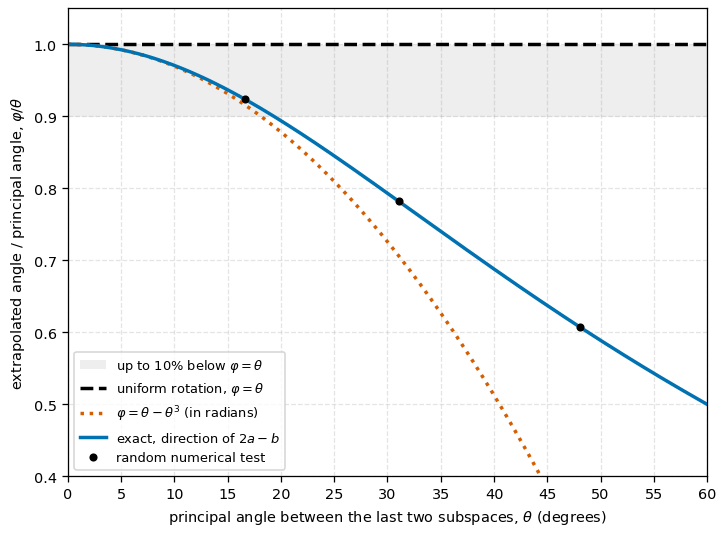

**Exercise**

A simulation of moving atoms guesses the electron states of the next time step from those of the last two. Once the two sets of states are lined up, the problem splits into separate planes. In each plane, the older state is a unit vector $b$ and the newer one a unit vector $a$, with an angle $\theta$ between them. The guess points along $2a-b$, which lies a further angle $\varphi$ beyond $a$. If the rotation continued uniformly, the next state would lie at $\varphi=\theta$.

A short formula for the guess is $\varphi=\theta-\theta^3$, with angles in radians. Use readings from the graph to answer:

1. Starting from $\theta=0$, up to what angle does the short formula give the exact $\varphi$ to within 1°? Test multiples of 5° and give the largest that passes.
2. At that angle, someone uses the short formula to find the shortfall $\theta-\varphi$ instead. By roughly what percentage is the result wrong, and is it too large or too small?

**Solution**

**1.** The vertical axis shows $\varphi/\theta$, so the gap between the solid and dotted curves must be multiplied by $\theta$ to give an error in degrees:

$$\text{error in }\varphi=\theta\times\text{gap}.$$

An error of 1° therefore allows a gap of $1/25=0.04$ at 25°, but only $1/30\approx0.033$ at 30°. The curves separate while the allowance shrinks.

- At 25° the gap is about 0.035. The error is $25°\times0.035\approx0.9°$, which passes.
- At 30° the gap is about 0.07. The error is $30°\times0.07\approx2°$, which fails.

At the smaller multiples of 5° the curves lie closer together, and those angles pass too. The short formula is good to within 1° **from 0° to about 25°**. Beyond that it worsens quickly: from 25° to 30° the angle grows by a fifth, while the error roughly doubles.

**2.** The shortfall is measured downwards from the dashed line, because

$$\frac{\theta-\varphi}{\theta}=1-\frac{\varphi}{\theta}.$$

At 25° the solid curve lies about 0.155 below the dashed line and the dotted curve about 0.19 below it. The factor $\theta$ cancels in the comparison:

$$\frac{0.19}{0.155}\approx1.23.$$

The short formula makes the shortfall **too large, by roughly a quarter**.

So the range depends on the quantity wanted. At 25° the formula misses $\varphi$ itself by only about 4%, since the gap of 0.035 is compared with a height of about 0.85. The shortfall is a small difference between two larger angles, so the same gap weighs far more there. For a shortfall accurate to a few per cent, stay well to the left of 25°, where the solid and dotted curves almost merge.